This kind of figure shows how a calculation can be kept away from forbidden answers. Read the panels in order: a step between levels, then a curvature, then a result.

The system is an invented one-dimensional crystal, disturbed by a weak wave-like potential. Its energy response is found by minimising a formula, the "functional", over trial changes of the electron waves. Energies are in hartree (Ha).

**Panel (a): find the dangerous step.** Each dot is an allowed electron wave. The disturbance mixes into it waves from one dot further right. Follow the grey arrow: mixing in an empty state costs energy. The black arrow ends on a filled state and goes down. Reshuffling filled states among themselves changes nothing physical, yet the bare functional would book this step as a gain. No other filled-to-filled step of one dot to the right falls further: the black arrow starts at the top of the upper filled band. Call its drop $W_q=0.750$ Ha.

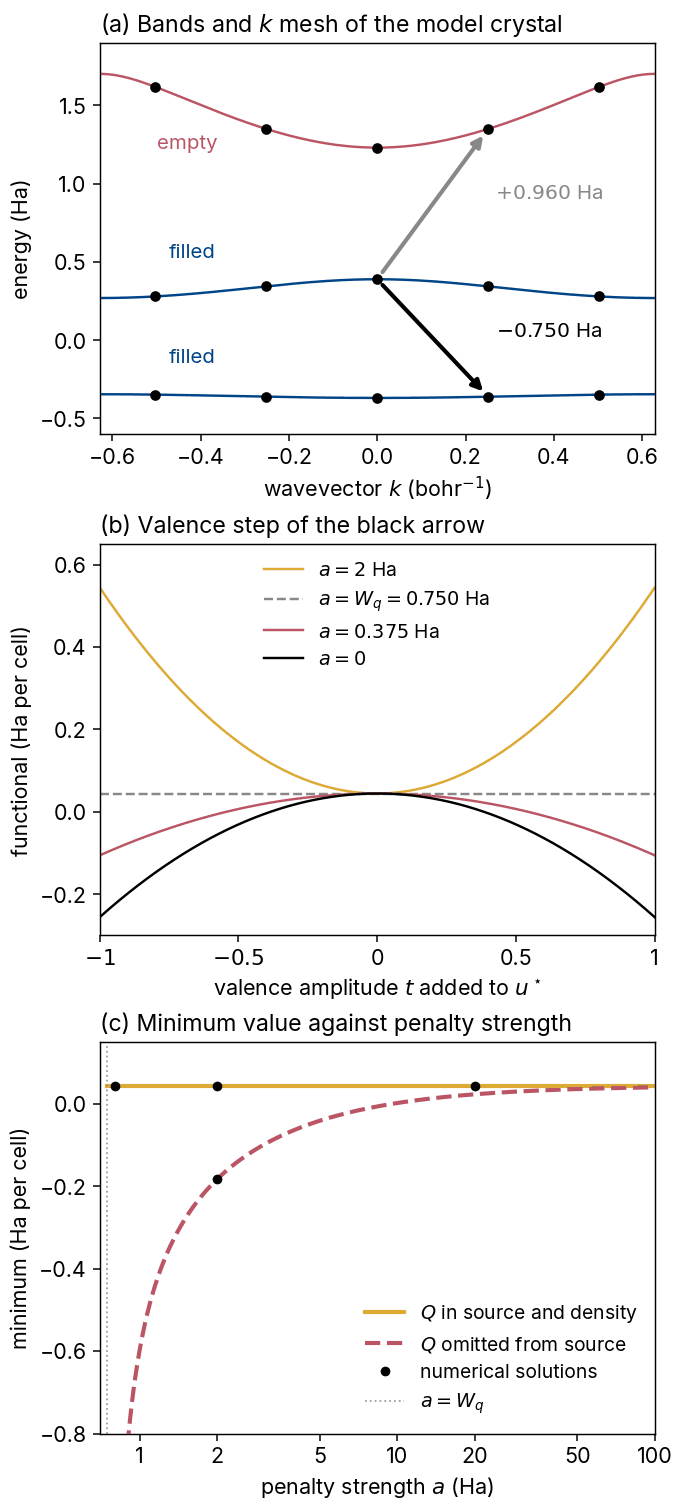

**Panel (b): turn the step into a curvature.** Start from the correct solution $u^\star$ and add an amount $t$ of the black arrow's filled state. With no penalty (black curve), the solution sits on a hilltop, and a minimiser would slide away without end.

The remedy is to raise every filled target state by an energy $a$. The step then costs $a-W_q$, and the functional changes by

$$w\,(a-W_q)\,t^2 .$$

Find $w$ yourself: read how far the black curve falls between $t=0$ and $t=1$, and divide by 0.75 Ha. You should get about 0.4, which is two electrons per wave shared over five $k$ points. Now predict the yellow curve: $0.4\times(2-0.75)=0.5$ Ha of rise at $t=1$. Check it at the right edge. The dashed line is the changeover, where penalty and drop cancel.

**Panel (c): ask what the penalty does to the answer.** Each position along the horizontal axis is now a whole minimisation with its own $a$. On the yellow line, a filter $Q$ removes filled states from both the disturbance's push (the "source") and the density change. Nothing drives the filled amplitude, so it settles at $t=0$, where all the parabolas in (b) meet. The penalty is then multiplied by zero, and the line is flat.

For the dashed curve, the density change is still filtered but the push is not. A push of strength $g$ on a parabola of stiffness $\Delta$ shifts the minimum away from $t=0$ and lowers it in proportion to $g^2/\Delta$. For the black arrow's step, $\Delta=a-W_q$, which explains the plunge near the dotted line. At large $a$, every such stiffness is nearly $a$. Compare the gap between the two curves at $a=10$ and $a=20$ Ha: it roughly halves.

So with the push unfiltered, the minimum approaches the right answer only as $a$ grows; with push and density change both filtered, it is exact for any $a$ above $W_q$.